# Radiation-limited maximum pull rate

## Statement

A crystal pulled from its melt must carry away the latent heat released at its growth interface. For a long, thin, opaque cylinder that conducts this heat along its axis and radiates it from its side to cold surroundings, the largest steady pull rate is

$$
v_{\max}=\frac{1}{\rho_s L}\sqrt{\frac{\sigma\varepsilon k_m T_m^5}{R}} . \tag{1}
$$

Here $R$ is the crystal radius, $\rho_s$ the density of the solid, $L$ the latent heat per unit mass, $T_m$ the melting temperature, $k_m$ the thermal conductivity of the solid at $T_m$, $\varepsilon$ the emissivity and $\sigma$ the Stefan–Boltzmann constant. All temperatures are absolute. The maximum is reached when the melt delivers no heat to the interface, and it scales as $R^{-1/2}$.

The temperature at height $z$ above the interface is

$$
T(z)=\frac{T_m}{\sqrt{1+2z/\ell}},\qquad
\ell=\sqrt{\frac{k_m R}{\sigma\varepsilon T_m^3}} . \tag{2}
$$

Equations (1) and (2) hold under the six premises below. If either premise 5 or premise 6 is dropped and the others are kept, (1) remains an upper bound on the pull rate.

## Premises and conventions

The $z$ axis points upward along the crystal, and axial heat fluxes are counted positive in that direction.

1. **Steady growth of a long cylinder.** The crystal has constant radius and density and fills $z\ge0$. The interface $z=0$ is flat, is at the temperature $T_m$ and stays at a fixed height, so the pull rate $v>0$ equals the growth rate. Far from the interface the temperature and the conducted heat flux both tend to zero.
2. **Opaque grey crystal in cold surroundings.** Heat moves through the solid by conduction, with no internal radiation. The side loses the flux $\sigma\varepsilon T^4$, with constant $\varepsilon$. It receives no radiation from the melt, the crucible or the walls, and exchanges no heat with a gas.
3. **Conductivity law.** The conductivity is isotropic and equal to $k(T)=k_mT_m/T$.
4. **No supercooling.** The melt is nowhere colder than $T_m$.
5. **No advected sensible heat.** The heat carried by the moving solid through its specific heat is omitted from the energy balance.
6. **Thin crystal.** The temperature is taken to be uniform over each cross-section, so that it is a function $T(z)$.

## Derivation

### Heat balance at the interface

Let $q_l$ be the heat flux conducted from the melt to the interface, and $q_s$ the flux conducted from the interface into the crystal. The mass crossing unit area of the interface in unit time is $\rho_s v$. It arrives with the specific enthalpy $h_l$ of the liquid and leaves with the specific enthalpy $h_s$ of the solid, both at $T_m$. A steady interface stores no energy, so

$$
q_l+\rho_s v h_l=q_s+\rho_s v h_s .
$$

With $L=h_l-h_s$ this is the Stefan condition,

$$
\rho_s L v=q_s-q_l . \tag{3}
$$

The melt lies at $z<0$ and, by premise 4, is at least as hot as the interface. Its temperature gradient at the interface is therefore zero or negative, and Fourier's law gives $q_l\ge0$. Hence

$$
v\le\frac{q_s}{\rho_s L}, \tag{4}
$$

with equality for a melt without superheat, for which $q_l=0$. It remains to find $q_s$.

### Heat balance of a slice

The axial flux in the crystal is

$$
q(z)=-k(T)\,\frac{dT}{dz}.
$$

Consider the slice between $z$ and $z+dz$. It receives the power $\pi R^2q(z)$ through its lower face, passes on $\pi R^2q(z+dz)$ through its upper face, and radiates $2\pi R\,dz\,\sigma\varepsilon T^4$ from its side. By premises 2 and 5 there are no other terms, and by premise 6 the side has the temperature $T(z)$. Setting the net gain to zero and dividing by $\pi R^2dz$ gives

$$
\frac{dq}{dz}=-\frac{2\sigma\varepsilon}{R}\,T^4,
\qquad\text{that is,}\qquad
\frac{d}{dz}\!\left(k\,\frac{dT}{dz}\right)=\frac{2\sigma\varepsilon}{R}\,T^4 . \tag{5}
$$

The conductivity stands inside the outer derivative because it varies with $z$ through $T$. According to (5), $q$ decreases with height. Since it tends to zero at infinity, it is positive at every finite height, and $T$ falls monotonically from $T_m$ to zero.

### First integral

Multiply the first form of (5) by $q$, and on the right replace $q$ by $-k\,dT/dz$:

$$
\frac{d}{dz}\!\left(\frac{q^2}{2}\right)=\frac{2\sigma\varepsilon}{R}\,k(T)\,T^4\,\frac{dT}{dz}.
$$

Integrate from $z$ to infinity. Both $q$ and $T$ vanish at the upper limit, so

$$
q^2=\frac{4\sigma\varepsilon}{R}\int_0^T k(T')\,T'^4\,dT' . \tag{6}
$$

With the conductivity of premise 3 the integrand is $k_mT_mT'^3$, and the integral is $k_mT_mT^4/4$. The factors 4 cancel, and the positive root is

$$
q=q_*\left(\frac{T}{T_m}\right)^2,\qquad
q_*=\sqrt{\frac{\sigma\varepsilon k_mT_m^5}{R}} . \tag{7}
$$

### The maximum rate

At the interface $T=T_m$, so $q_s=q_*$. This flux contains neither $v$ nor $q_l$: it is fixed by the crystal's radius and its thermal properties. The Stefan condition (3) becomes

$$
v=\frac{q_*-q_l}{\rho_sL}. \tag{8}
$$

The largest value over all $q_l\ge0$ is $q_*/(\rho_sL)$, attained at $q_l=0$. This proves (1).

### The temperature profile

Put $\theta=T/T_m$. The definition of $\ell$ in (2) gives $q_*=k_mT_m/\ell$, and Fourier's law reads $q=-(k_mT_m/\theta)\,d\theta/dz$. Equating this flux to (7) gives

$$
\frac{d\theta}{dz}=-\frac{\theta^3}{\ell},
\qquad\text{or}\qquad
\frac{d}{dz}\!\left(\theta^{-2}\right)=\frac{2}{\ell}.
$$

With $\theta(0)=1$ the solution is $\theta^{-2}=1+2z/\ell$, which proves (2). The temperature gradient in the solid at the interface has the magnitude $G=T_m/\ell$.

The power radiated between the interface and the height $z$ follows from this profile:

$$
P(z)=2\pi R\,\sigma\varepsilon T_m^4\int_0^z\frac{dz'}{(1+2z'/\ell)^2}
=\pi R\ell\,\sigma\varepsilon T_m^4\,\frac{2z}{\ell+2z}.
$$

Because $\sigma\varepsilon T_m^4\ell=Rq_*$, the total is $P(\infty)=\pi R^2q_*$, the power that enters through the interface. Half of it is radiated below $z=\ell/2$, and nine tenths below $z=9\ell/2$.

## Consequences

**Dependence on radius.** The total radiated power is proportional to $R\ell$, and thus to $R^{3/2}$. The latent heat released in unit time is proportional to $R^2v$. Their balance gives $v_{\max}\propto R^{-1/2}$, so a fourfold radius halves the maximum pull rate. The mass grown in unit time, $\pi R^2\rho_sv_{\max}$, increases as $R^{3/2}$. By (6), the exponent $-1/2$ is the same for any conductivity law for which the integral converges.

**Steady radius.** Solving (8) for the radius gives

$$
R=\frac{\sigma\varepsilon k_mT_m^5}{(\rho_sLv+q_l)^2}.
$$

A higher pull rate or a larger heat flux from the melt therefore corresponds to a thinner crystal in the steady state.

**Measure of thinness.** The radial flux just inside the surface equals the radiated flux. By (7), its ratio to the axial flux is

$$
\frac{\sigma\varepsilon T^4}{q}=\frac{R}{\ell}\,\theta^2 .
$$

This ratio is largest at the interface, where it equals $R/\ell$. The crystal is thin, in the sense that heat flows mainly along the axis, when $R\ll\ell$.

## Bounds with advected sensible heat

Drop premise 5, give the solid a constant specific heat $c$, and keep $q_l=0$. The energy flux along the axis is now $q+\rho_scvT$, and the slice balance becomes

$$
\frac{dq}{dz}+\rho_scv\,\frac{dT}{dz}=-\frac{2\sigma\varepsilon}{R}\,T^4 .
$$

At any point where $dT/dz=0$, this equation gives $d^2T/dz^2>0$. The temperature thus has no interior maximum, and since it tends to zero it still falls monotonically, with $q>0$. Multiplying by $q$ and integrating as before gives

$$
q^2=q_*^2\left(\frac{T}{T_m}\right)^4-2\rho_scv\int_0^Tq\,dT' . \tag{9}
$$

The subtracted term is positive, so $q<q_*(T/T_m)^2$, and in particular $q_s<q_*$. Inserting this upper bound in the integral shows that $\int_0^{T_m}q\,dT'<q_*T_m/3$. At the interface, (9) then yields

$$
q_s^2>q_*^2-\tfrac23\,\rho_scv\,T_m\,q_* .
$$

Define $w=v/v_{\max}$, with $v_{\max}$ given by (1), and $S=cT_m/L$. The Stefan condition is unchanged and gives $q_s=wq_*$, while $\rho_scvT_m=Swq_*$. The two inequalities become $w<1$ and $w^2+\tfrac23Sw>1$, so that

$$
\sqrt{1+\frac{S^2}{9}}-\frac S3<\frac{v}{v_{\max}}<1 . \tag{10}
$$

Sensible heat lowers the attainable rate, and (1) is recovered as $S\to0$. Since $S$ does not contain $R$, both bounds on $v$ scale as $R^{-1/2}$.

## Upper bound for a thick crystal

Restore premise 5 and drop premise 6, so that the temperature is an axisymmetric field $T(r,z)$. Introduce the Kirchhoff variable

$$
u=\int_{T_m}^{T}k\,dT'=k_mT_m\ln\frac{T}{T_m}.
$$

The heat flux is $-\nabla u$. With subscripts $r$ and $z$ denoting partial derivatives, steady conduction and the radiation condition read

$$
u_{zz}+\frac1r\,(ru_r)_r=0,\qquad -u_r=\sigma\varepsilon T^4\quad\text{at } r=R .
$$

Define $\Phi=\sigma\varepsilon k_mT_mT^4/4$. Since $dT/du=T/(k_mT_m)$, its derivative is $d\Phi/du=\sigma\varepsilon T^4$. Now form

$$
J(z)=\int_0^R\left(u_z^2-u_r^2\right)r\,dr-2R\,\Phi\big|_{r=R}.
$$

The conduction equation gives $r\,(u_z^2-u_r^2)_z=-2\,(ru_ru_z)_r$. Therefore

$$
\frac{dJ}{dz}=-2R\,\Big[u_z\left(u_r+\sigma\varepsilon T^4\right)\Big]_{r=R}=0,
$$

by the radiation condition. Far from the interface the flux and the temperature vanish, so $J=0$ at every height.

Take the heat flux to converge in mean square over the cross-section as $z\to0$. On the flat isothermal interface $u_r=0$, $T=T_m$ and $-u_z=q_s(r)$, and $J=0$ becomes

$$
\frac{2}{R^2}\int_0^Rq_s(r)^2\,r\,dr=\frac{\sigma\varepsilon k_mT_m^5}{R}=q_*^2 . \tag{11}
$$

Thus $q_*$ is the root-mean-square flux into the crystal for any value of $R/\ell$. Inequality (4) holds at each point of the interface, so $0<\rho_sLv\le q_s(r)$. Squaring, averaging over the interface and using (11) gives $v\le v_{\max}$.

## Numerical illustration: a 100 mm silicon crystal

Take a model silicon crystal of diameter 100 mm, so that $R$ = 50 mm. The compiled thermal conductivity of silicon is $k_0$ = 130 W/(m K) (Ioffe Institute, temperature not stated). The model assigns this value to an assumed temperature $T_0$ = 300 K and extends it by premise 3, so that $k_m=k_0T_0/T_m$. The other assumed parameters of the model are:

- melting temperature $T_m$ = 1700 K;
- density $\rho_s$ = 2300 kg/m³;
- latent heat $L$ = 1800 kJ/kg;
- emissivity $\varepsilon$ = 0.7;
- specific heat $c$ = 1000 J/(kg K), which enters through (10).

The following results rest on these assumptions and belong to the model.

| Quantity | Formula | Value |
|---|---|---|
| Conductivity at the interface | $k_0T_0/T_m$ | 22.9 W/(m K) |
| Thermal length | $\ell$, from (2) | 76.7 mm |
| Gradient at the interface | $T_m/\ell$ | 22.2 K/mm |
| Flux into the crystal | $q_*$, from (7) | 50.9 W/cm² |
| Total radiated power | $\pi R^2q_*$ | 3.99 kW |
| Height radiating nine tenths of the power | $9\ell/2$ | 345 mm |
| Maximum pull rate | $q_*/(\rho_sL)$ | 0.123 mm/s |

The radiation-limited maximum pull rate of the model crystal is $v_{\max}$ = **7.37 mm/min**.

The ratio $R/\ell$ is 0.652, so the radiated flux at the interface is more than half the axial flux. By (11), the computed rate remains an upper bound when radial temperature differences are admitted under premises 1 to 5.

The sensible-heat parameter is $S$ = 0.944, for which the lower bound in (10) is 0.734. With sensible heat included and the temperature taken as uniform over each cross-section, the steady pull rate from a melt without superheat lies between 5.41 and 7.37 mm/min.

The pull rate from a melt without superheat is plotted against the diameter $2R$, with the other parameters of the model held fixed, so that $S$ = 0.944 throughout. The upper curve is $v_{\max}$ from (1) and the lower curve is the lower bound in (10), 0.734 times as large; with sensible heat included and a uniform temperature over each cross-section, the steady rate lies between them. Both curves fall as $R^{-1/2}$, so a fourfold diameter halves each rate.

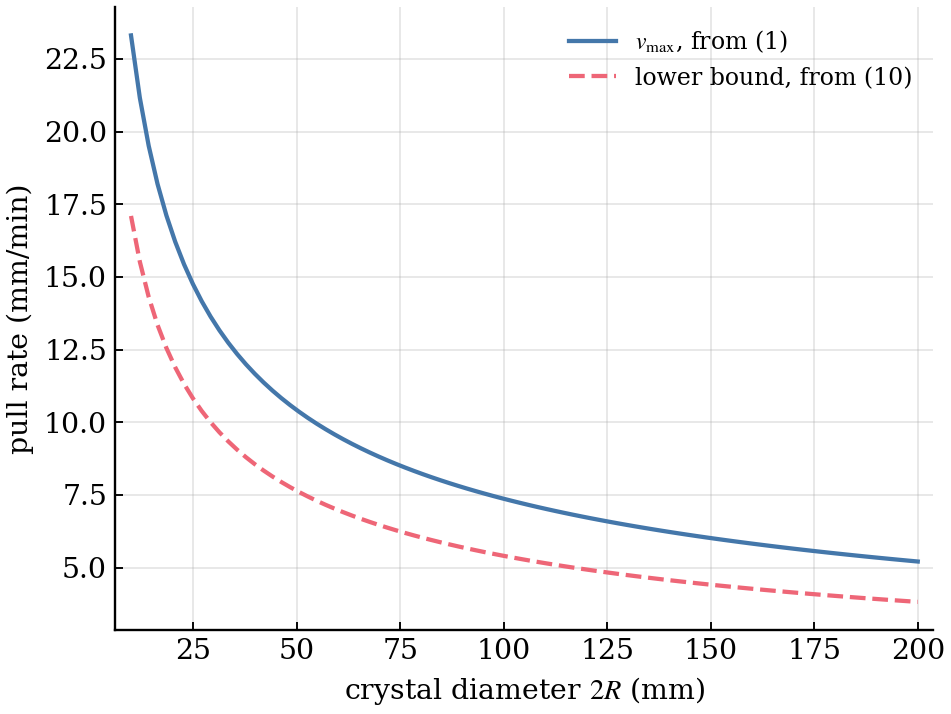

